# Cylindrical quantum dot: the first excited level from disc to nanorod

## Problem

A GaN disc in an AlN nanowire is modelled as a hard-wall cylinder of radius $R$ and thickness $L$. One electron of constant, isotropic effective mass $M$ moves in it. The potential is zero inside, and the wave function vanishes on the whole surface.

(a) Find the aspect ratio $L/R$ at which the first excited level changes its character, by two different methods.

(b) Evaluate the model for $L=$ 3 nm and an assumed mass of 0.2 free-electron masses.

(c) State what each method assumes.

**Conventions.** The cylinder occupies $0\le r<R$, $0<z<L$. The integer $m$ is the angular momentum about the axis in units of $\hbar$. The number $n=1,2,\dots$ counts radial states at fixed $|m|$, and $p=1,2,\dots$ counts axial states. $j_{m,n}$ is the $n$-th positive zero of the Bessel function $J_m$. Degeneracies are orbital; spin doubles each of them.

**Answer.**

$$\left(\frac LR\right)_c=\pi\sqrt{\frac{3}{j_{1,1}^2-j_{0,1}^2}}$$

Its value is 1.824. Below it the first excited level is the twofold state $(|m|=1,n=1,p=1)$; above it, the single state $(m=0,n=1,p=2)$.

## (a) First derivation: separation and Bessel zeros

**Step 1: the levels.** Insert $\psi=f(r)\,e^{im\varphi}g(z)$ into $-(\hbar^2/2M)\nabla^2\psi=E\psi$. The axial factor obeys $g''=-k^2g$ with $g(0)=g(L)=0$, hence

$$g=\sin\frac{p\pi z}{L},\qquad k=\frac{p\pi}{L}.$$

The radial factor obeys

$$f''+\frac{f'}{r}+\left(q^2-\frac{m^2}{r^2}\right)f=0 .$$

The solution regular on the axis is $J_{|m|}(qr)$. The condition $f(R)=0$ gives $q=j_{|m|,n}/R$. The products form a complete set, so all levels are

$$E_{m,n,p}=\frac{\hbar^2}{2M}\left(\frac{j_{|m|,n}^2}{R^2}+\frac{\pi^2p^2}{L^2}\right).$$

**Step 2: the candidates.** The zeros interlace: $j_{m,n}<j_{m+1,n}<j_{m,n+1}$. Therefore $j_{0,1}$ is the smallest zero and $j_{1,1}$ the next, because $j_{1,1}<j_{0,2}$ and $j_{1,1}<j_{2,1}<j_{3,1}<\dots$ The ground state is $(0,1,1)$.

An excited state with $p\ge2$ lies no lower than $(0,1,2)$. An excited state with $p=1$ has a larger zero than $j_{0,1}$, so it lies no lower than $(\pm1,1,1)$. The first excitation energy is thus the smaller of

$$\Delta_{\rm lat}=\frac{\hbar^2}{2M}\,\frac{j_{1,1}^2-j_{0,1}^2}{R^2},\qquad
\Delta_{\rm ax}=\frac{\hbar^2}{2M}\,\frac{3\pi^2}{L^2}.$$

**Step 3: the crossing.** The ratio is

$$\frac{\Delta_{\rm lat}}{\Delta_{\rm ax}}=\frac{j_{1,1}^2-j_{0,1}^2}{3\pi^2}\left(\frac LR\right)^2 .$$

It grows with $L/R$ and equals 1 at the stated critical ratio. With $j_{0,1}=$ 2.4048 and $j_{1,1}=$ 3.8317 this is $L/R=$ 1.824. The mass cancels.

## (a) Second derivation: minimum principle and polynomials

The lateral and axial parts of the Hamiltonian commute, so each level is a sum $(\hbar^2/2M)(\Lambda/R^2+\kappa)$. Here $\Lambda$ is a dimensionless lateral eigenvalue and $\kappa$ an eigenvalue of $-d^2/dz^2$. Both are now found without Bessel functions.

**Step 1: the axial gap.** Let $u$ vanish at both ends of an interval of length $\ell$, and measure $z$ from its left end. Completing the square and integrating by parts gives

$$\int_0^\ell\left(u'^2-\frac{\pi^2}{\ell^2}u^2\right)dz=\int_0^\ell\left(u'-\frac{\pi}{\ell}\cot\frac{\pi z}{\ell}\,u\right)^2dz\ \ge 0 .$$

Equality holds for $u=\sin(\pi z/\ell)$. With $\ell=L$ the lowest value is $\kappa_1=\pi^2/L^2$.

Every higher eigenfunction is orthogonal to this positive function, so it has a node inside. The node cuts off a piece of length $\ell\le L/2$ with zeros at both ends. On that piece $\int u'^2dz=\kappa\int u^2dz$, and the inequality gives $\kappa\ge\pi^2/\ell^2\ge4\pi^2/L^2$. The function $\sin(2\pi z/L)$ attains this bound. Hence $\kappa_2-\kappa_1=3\pi^2/L^2$.

**Step 2: the lateral order.** With $\rho=r/R$, the lowest eigenvalue at given $m$ is

$$\Lambda_m=\min_{f(1)=0}\frac{\int_0^1\left(f'^2+m^2f^2/\rho^2\right)\rho\,d\rho}{\int_0^1f^2\rho\,d\rho}.$$

The term in $m^2$ is positive, so $\Lambda_0<\Lambda_1<\Lambda_2<\dots$

It remains to compare $\Lambda_1$ with an excited $m=0$ eigenvalue $\Lambda'$. Its function $f$ is orthogonal, with weight $\rho$, to the nodeless lowest function, so $f$ has a node in $0<\rho<1$. By Rolle's theorem $g=f'$ vanishes at some $\rho_*$ between that node and 1. Differentiating $f''+f'/\rho+\Lambda'f=0$ gives

$$g''+\frac{g'}{\rho}+\left(\Lambda'-\frac1{\rho^2}\right)g=0 .$$

This is the equation for $|m|=1$. Take $g$ up to $\rho_*$ and zero beyond as a trial function: its quotient is $\Lambda'$, so $\Lambda_1\le\Lambda'$. Equality would make a minimiser vanish on an interval, which a nonzero solution of the differential equation cannot do. Thus $\Lambda_1<\Lambda'$, and $\Lambda_1$, twofold through $m=\pm1$, is the second lateral level.

**Step 3: the lateral values.** For $m\ge0$ use the trial functions $f_k=\rho^{m+2k}(1-\rho^2)$, $k=0,\dots,N-1$. With $s=m+k+l$, the numerator and denominator matrices are

$$T_{kl}=\frac{2}{(s+1)(s+2)}\left(m+1+\frac{2kl}{s}\right),\qquad
S_{kl}=\frac{1}{(s+1)(s+2)(s+3)},$$

where $2kl/s$ is set to zero for $s=0$. The condition $\det(T-\Lambda S)=0$ gives upper bounds to the eigenvalues. For $N=2$ put $\Lambda=8\mu$:

$$m=0:\quad \det\begin{pmatrix}1-\frac{4\mu}{3}&\frac{1-\mu}{3}\\ \frac{1-\mu}{3}&\frac13-\frac{2\mu}{15}\end{pmatrix}=0\ \Rightarrow\ 3\mu^2-16\mu+10=0,$$

$$m=1:\quad \det\begin{pmatrix}\frac{2-\mu}{3}&\frac{5-2\mu}{15}\\ \frac{5-2\mu}{15}&\frac{4-\mu}{15}\end{pmatrix}=0\ \Rightarrow\ \mu^2-10\mu+15=0.$$

The lower roots are $\mu=(8-\sqrt{34})/3$ and $\mu=5-\sqrt{10}$.

As $N\to\infty$ the lowest root tends to $\Lambda_m$. The reason is that the minimiser is $\rho^m$ times an everywhere convergent power series in $\rho^2$ that vanishes at $\rho=1$. Dividing the series by $1-\rho^2$ leaves another such series. Its partial sums give trial functions that converge together with their derivatives.

**Step 4: the crossing.** Equating the gaps, $(\Lambda_1-\Lambda_0)/R^2=3\pi^2/L^2$, gives

$$\left(\frac LR\right)_c=\pi\sqrt{\frac{3}{\Lambda_1-\Lambda_0}} .$$

| $N$ | $\Lambda_0$ | $\Lambda_1$ | $(L/R)_c$ |
|---|---|---|---|
| 1 | 6 | 16 | 1.7207 |
| 2 | 5.7841 | 14.702 | 1.8222 |
| 5 | 5.7832 | 14.682 | 1.8241 |

The last row agrees with the first derivation within a relative difference of 10⁻⁶. For smaller $L/R$ the lateral gap is the smaller one; for larger $L/R$ the axial gap is.

## (b) The disc of given thickness

For $L=$ 3 nm the critical radius is $R_c=L/(L/R)_c=$ 1.64 nm. It does not depend on the assumed mass. The energies below do, and they belong to the model.

| $R$ (nm) | $L/R$ | $\Delta_{\rm lat}$ (eV) | $\Delta_{\rm ax}$ (eV) | first excited level |
|---|---|---|---|---|
| 5 | 0.600 | 0.0678 | 0.627 | $\lvert m\rvert=1,\ p=1$; twofold |
| 1.64 | 1.82 | 0.627 | 0.627 | both; threefold |
| 1.5 | 2 | 0.753 | 0.627 | $m=0,\ p=2$; single |

At fixed thickness $\Delta_{\rm ax}$ stays constant while $\Delta_{\rm lat}$ varies as $1/R^2$. Reducing the radius through $R_c$ therefore turns the first excited level from lateral to axial.

The radius $R$ is varied in the figure, which shows both excitation energies for a fixed thickness $L=$ 3 nm and the assumed mass of 0.2 free-electron masses. The lower curve at each radius is the first excitation energy: it is the axial one to the left of $R_c=$ 1.64 nm and the lateral one to the right.

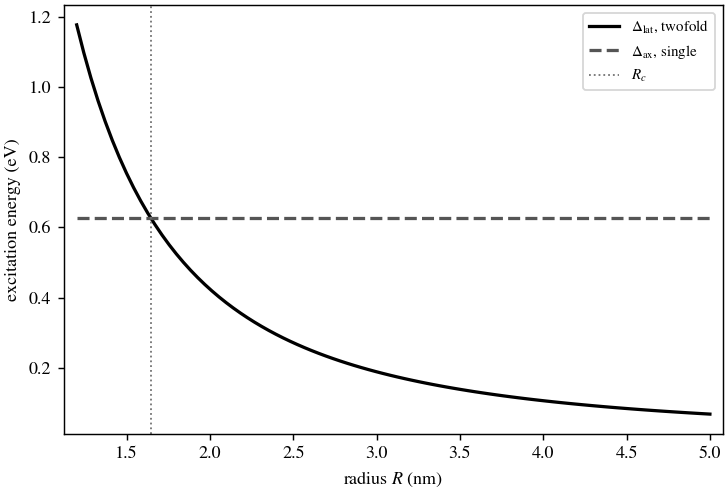

## (c) What each route assumes

**Both routes** assume one electron, a constant isotropic mass, zero potential inside and impenetrable walls. Both use the splitting of the Hamiltonian into a lateral and an axial part.

**The first route** further assumes the completeness of the product functions, regularity on the axis and the interlacing of Bessel zeros. It gives the whole spectrum in terms of these zeros.

**The second route** further assumes the minimum principle, the orthogonality of eigenfunctions and a nodeless lowest radial function. It gives the two lowest lateral and axial levels, with the lateral values as limits of algebraic roots.

The two results are the same: the minimiser in the second route satisfies the radial equation of the first, so $\Lambda_m=j_{m,1}^2$ for $m\ge0$.